\section*{Model and dimensional analysis}

I treat a collision cascade as heat $Q$ released at $t=0$ in an infinite medium of uniform initial temperature. The medium has constant volumetric heat capacity $C$, constant conductivity $\kappa$, diffusivity $D=\kappa/C$ and no latent heat. To find the limits of the point-source result, I give the deposit a Gaussian profile of standard deviation $a$ per axis, and I let heat leak with time constant $\tau$ to a bath at the initial temperature. The temperature rise $\theta$ obeys $\partial_t\theta=D\nabla^2\theta-\theta/\tau$, with solution
\begin{equation}
\theta(r,t)=\frac{Q}{C(2\pi s)^{3/2}}\exp\left(-\frac{r^2}{2s}-\frac{t}{\tau}\right),\qquad s=a^2+2Dt .
\label{eq:field}
\end{equation}
I want the largest radius $R$ at which $\theta$ reaches a given $\Delta T>0$ at some time.

In $\theta/\Delta T$ the parameters $Q$, $C$ and $\Delta T$ combine into one length, and measuring time in units of $\tau$ combines $D$ and $\tau$ into another:
\begin{equation}
\ell=\left(\frac{Q}{C\Delta T}\right)^{1/3},\qquad L=\sqrt{D\tau}.
\end{equation}
Hence $R/\ell$ is a function of $a/\ell$ and $L/\ell$, and at fixed $a$, $D$ and $\tau$, raising $C$ or $\Delta T$ is equivalent to lowering $Q$. For a lossless point source ($a=0$, $\tau\to\infty$) no second parameter can cancel the time dimension of $D$, so $D$ drops out and $R\propto\ell$.

\section*{The lossless point source}

Here $\partial_t\ln\theta=-3/(2t)+r^2/(4Dt^2)$. The temperature at radius $r$ therefore peaks at $t=r^2/(6D)$, with the value $(3/2\pi e)^{3/2}Q/(Cr^3)$. This peak falls monotonically with $r$, and it equals $\Delta T$ at the radius and time
\begin{equation}
r_0=\sqrt{\frac{3}{2\pi e}}\left(\frac{Q}{C\Delta T}\right)^{1/3},\qquad t_0=\frac{r_0^2}{6D}.
\label{eq:r0}
\end{equation}
The prefactor is 0.419. At $t_0$ the whole sphere of volume $V=4\pi r_0^3/3$ is at or above $\Delta T$, and
\begin{equation}
\frac{C\Delta T\,V}{Q}=\sqrt{\frac{6}{\pi}}\,e^{-3/2}.
\label{eq:volume}
\end{equation}
The spike thus heats a fraction 0.308 of the volume that $Q$ could raise uniformly by $\Delta T$.

\section*{Finite width and loss}

I introduce
\begin{equation}
u=\frac{3s}{r_0^2},\qquad \alpha=\frac{3a^2}{r_0^2},\qquad z=\frac{2r_0^2}{9L^2},
\end{equation}
so that $t=t_0(u-\alpha)$ and $t/\tau=3z(u-\alpha)/4$. Setting $\theta=\Delta T$ in \eqref{eq:field} gives the moving isotherm,
\begin{equation}
\frac{r^2}{r_0^2}=f(u)=u\left[1-\ln u-\frac{z}{2}(u-\alpha)\right],\qquad u\ge\alpha .
\label{eq:iso}
\end{equation}
Since $f\le u(1-\ln u)\le1$, the radius $r_0$ bounds $R$ from above for every $a$ and $L$. The derivatives are $f'=-\ln u-zu+z\alpha/2$ and $f''=-1/u-z<0$. There is thus a single maximum, either at the start, $u=\alpha$, or at the zero of $f'$.

\paragraph{Initial branch.} If $f'(\alpha)\le0$, the isotherm contracts from the start and $R^2=r_0^2f(\alpha)$. With $\alpha=e\,(Q_0/Q)^{2/3}$ this reads
\begin{equation}
R=a\sqrt{2\ln(Q/Q_0)},\qquad Q_0=C\Delta T\,(2\pi a^2)^{3/2}.
\label{eq:initial}
\end{equation}
For $Q<Q_0$ no point reaches $\Delta T$. Because $z\alpha/2=a^2/(3L^2)$, the branch ends, with $f'(\alpha)=0$, at
\begin{equation}
Q_1=Q_0\exp\left(\frac32+\frac{a^2}{2L^2}\right).
\label{eq:Q1}
\end{equation}

\paragraph{Diffusive branch.} For $Q>Q_1$ I put $w=zu$, which turns $f'=0$ into
\begin{equation}
we^w=Z,\qquad Z=z\,e^{a^2/(3L^2)}.
\end{equation}
So $w=W(Z)$, with $W$ the principal branch of the Lambert function. Eliminating $\ln u$ from \eqref{eq:iso} gives $f=u(1+w/2)$, and with $r_0^2/z=9L^2/2$,
\begin{equation}
R=\frac{3L}{2}\sqrt{w(w+2)}.
\label{eq:diffusive}
\end{equation}

\paragraph{Local exponent.} I define $p=\partial\ln R/\partial\ln Q$ at fixed $a$, $L$ and $C\Delta T$. From $Z\propto Q^{2/3}$ and $dw/d\ln Z=w/(1+w)$ I obtain
\begin{equation}
p=\begin{cases}\dfrac{1}{2\ln(Q/Q_0)}, & Q_0<Q\le Q_1,\\[2ex] \dfrac{2}{3(w+2)}, & Q\ge Q_1 .\end{cases}
\label{eq:p}
\end{equation}
At $Q_1$, where $w=2a^2/(3L^2)$, both forms equal $1/(3+a^2/L^2)$, so the branches join with a common slope.

\section*{Limits and crossovers}

\paragraph{Small and large width.} Without loss, $f$ peaks at $u=1$ with $f(1)=1$. Hence $R=r_0$ for every $a\le r_0/\sqrt3$: a small width brings no correction to the radius, and it advances the time of the maximum to $t_0(1-\alpha)$. Just past this crossover, with $\alpha=1+\epsilon$ and $\epsilon>0$, I have $f(\alpha)=1-\epsilon^2/2+O(\epsilon^3)$, so
\begin{equation}
R/r_0=1-\epsilon^2/4+O(\epsilon^3).
\end{equation}
The heated region vanishes at $\alpha=e$, that is, at $a=\ell/\sqrt{2\pi}$.

\paragraph{Small $Q$, or large $C\Delta T$.} At fixed $a>0$ I write $Q=Q_0(1+\eta)$ and expand \eqref{eq:initial}:
\begin{equation}
R=a\sqrt{2\eta}\,\left[1-\eta/4+O(\eta^2)\right].
\end{equation}
The onset is a square root, independent of $D$ and $\tau$.

\paragraph{Large $L$ (weak loss).} For fixed $\alpha<1$ and $z\ll1$, the zero of $f'$ moves to $u=1-z(1-\alpha/2)+O(z^2)$. Substitution in \eqref{eq:iso} gives
\begin{equation}
\frac{R^2}{r_0^2}=1-\frac{1-\alpha}{2}\,z+\frac12\left(1-\frac{\alpha}{2}\right)^2z^2+O(z^3).
\label{eq:weak}
\end{equation}
To first order the radius shrinks by the fraction $(1-\alpha)t_0/(3\tau)$, one third of the fraction of heat lost before the lossless maximum.

\paragraph{Small $L$ (strong loss).} For $a>0$ and $Q>e^{3/2}Q_0$, equation \eqref{eq:Q1} puts the spike on the initial branch once $L$ falls below
\begin{equation}
L_c=\frac{a}{\sqrt{2\ln(Q/Q_0)-3}}.
\end{equation}
Further reduction of $D$ or $\tau$ leaves $R$ at the value \eqref{eq:initial}, which is its lower bound. For $a=0$, the limit $L\to0$ instead sends $Z$ to infinity.

\paragraph{Large $Q$, or small $C\Delta T$.} At fixed $a$ and $L$ this limit also sends $Z$ to infinity. Iterating $w=\ln Z-\ln w$ and using $\sqrt{w(w+2)}=w+1-1/(2w)+O(w^{-2})$, I find
\begin{equation}
R=\frac{3L}{2}\left[\ln Z-\ln\ln Z+1+O\!\left(\frac{\ln\ln Z}{\ln Z}\right)\right].
\end{equation}
Growth is now logarithmic: $\partial R/\partial\ln Q=L\sqrt{w/(w+2)}$ tends to $L$. I place the crossover where $p$ has fallen to $1/6$, half its point-source value. By \eqref{eq:p} this is $w=2$, or $Z=2e^2$, which lies on the diffusive branch if $a^2<3L^2$. The crossover energy and the ratio of the two crossovers are
\begin{equation}
Q_2=C\Delta T\,(6\pi e^3L^2)^{3/2}e^{-a^2/(2L^2)},\qquad
\frac{Q_2}{Q_1}=\left(\frac{\sqrt3\,eL}{a}\right)^3e^{-a^2/L^2}.
\end{equation}
The cube-root law thus occupies $Q_1\le Q\ll Q_2$, a window that widens as $(L/a)^3$ for $a\ll L$.

\paragraph{Large $D$.} Although $D$ is absent from $r_0$, it sets the mean speed $r_0/t_0=6D/r_0$ of the isotherm in the lossless point spike. I add the premise that this speed must not exceed a sound speed $v$. The resulting necessary condition has two equivalent forms:
\begin{equation}
\kappa\le\frac{Cvr_0}{6},\qquad Q\ge Q_v=C\Delta T\,(24\pi e)^{3/2}\left(\frac{D}{v}\right)^3 .
\label{eq:speed}
\end{equation}

\section*{A 3 keV cascade in germanium}

I take the whole cascade energy as heat, $Q=$ 3 keV. For a model of germanium I assume an atomic density $n=$ 45 nm$^{-3}$, the classical heat capacity $C=3nk_B=$ 1.86 J\,cm$^{-3}$\,K$^{-1}$, and a threshold $\Delta T=$ 900 K. The numbers below belong to this model.

I obtain $\ell=$ 6.59 nm and, from \eqref{eq:r0}, $r_0=$ 2.76 nm. By \eqref{eq:volume} the sphere holds $nV=$ 3976 atoms, a count in which $n$ cancels.

For $v$ I choose the longitudinal speed along [111], $v^2=(C_{11}+2C_{12}+4C_{44})/(3nM)$, with atomic mass $M=$ 72.63 amu. The compiled elastic constants $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa (Råsander 2015) give $v=$ 5.50 km/s, so \eqref{eq:speed} requires $\kappa\le$ 4.72 W/(m\,K). The compiled bulk conductivity, 58 W/(m\,K) (Ioffe Institute, temperature not stated), violates this condition: it gives $t_0=$ 40.9 fs, a mean speed of 67.6 km/s and $Q_v=$ 5.56 MeV.

I therefore assume $\kappa=$ 2 W/(m\,K), which satisfies \eqref{eq:speed} and leaves $r_0$ unchanged. Then $D=$ 1.07 nm$^2$/ps, $t_0=$ 1.19 ps and $Q_v=$ 228 eV.

With an assumed width $a=$ 1 nm and an assumed loss time $\tau=$ 10 ps, I have $L=$ 3.28 nm, $\alpha=$ 0.393 and $z=$ 0.158. Equation \eqref{eq:diffusive} gives $R=$ 2.705 nm, reached at 0.596 ps, and the expansion \eqref{eq:weak} gives 2.707 nm. Varying one parameter at a time, I locate the crossovers:
\begin{itemize}
\item Energy: $Q_0=$ 165 eV, $Q_1=$ 774 eV and $Q_2=$ 2.59 MeV.
\item Threshold: the initial branch takes over above $\Delta T=$ 3487 K, and $p$ drops below $1/6$ under 1.04 K.
\item Width: without loss, $R$ stays at $r_0$ up to $a=$ 1.60 nm and vanishes at 2.63 nm.
\item Loss: $L_c=$ 0.597 nm, which corresponds to $\tau=$ 0.333 ps.
\end{itemize}
At fixed $a$, $L$ and $C\Delta T$ the radius and exponent run as follows; the first row is on the initial branch and the others are on the diffusive one.

\begin{center}
\begin{tabular}{cccc}
\hline
$Q$ (keV) & $r_0$ (nm) & $R$ (nm) & $p$\\
\hline
0.3 & 1.28 & 1.09 & 0.835\\
3 & 2.76 & 2.71 & 0.311\\
30 & 5.95 & 5.31 & 0.270\\
3000 & 27.6 & 14.2 & 0.164\\
\hline
\end{tabular}
\end{center}

The 3 keV spike lies between $Q_1$ and $Q_2$, with $R$ smaller than $r_0$ by 2.1\,\%. At the assumed width, any choice of $D$ and $\tau$ in \eqref{eq:field} leaves its maximum heated radius between 2.41 nm and 2.76 nm.

Compared with its two bounds, the point-source radius $r_0$ and the initial-branch value \eqref{eq:initial}, the radius $R$ follows the cube-root law over only a limited range of $Q$, as the plot shows for fixed $a=$ 1 nm, $L=$ 3.28 nm and $\Delta T=$ 900 K. It rises steeply from $Q_0$ along the lower bound, leaves that bound at $Q_1$ and runs just below $r_0$ at energies of a few keV. Loss then bends it toward logarithmic growth, and at $Q_2$ its slope on these logarithmic axes has fallen from the point-source value $1/3$ to $1/6$.

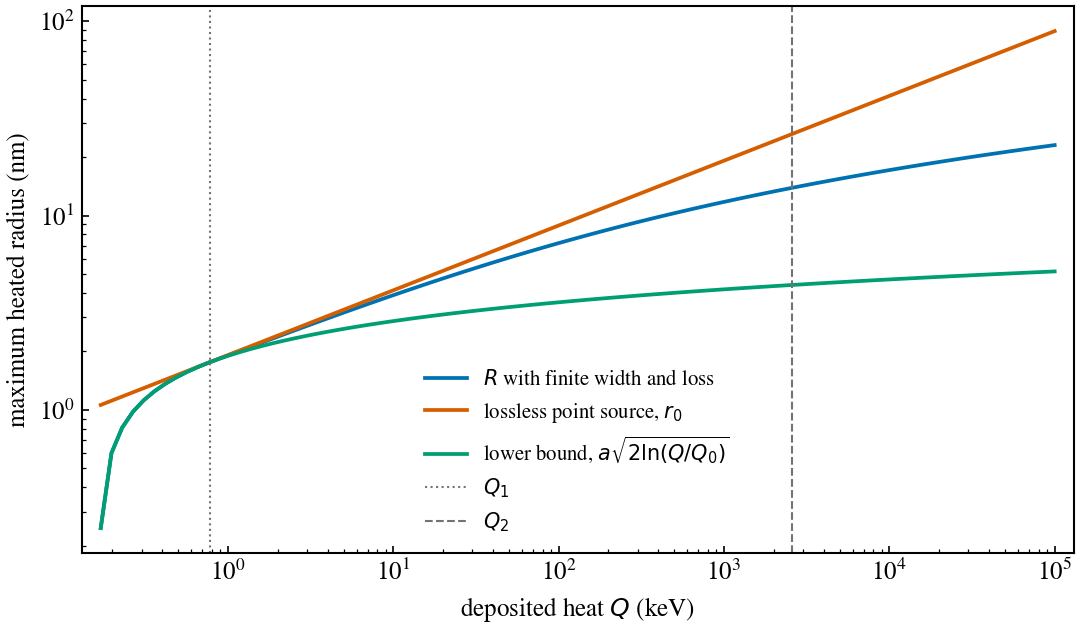

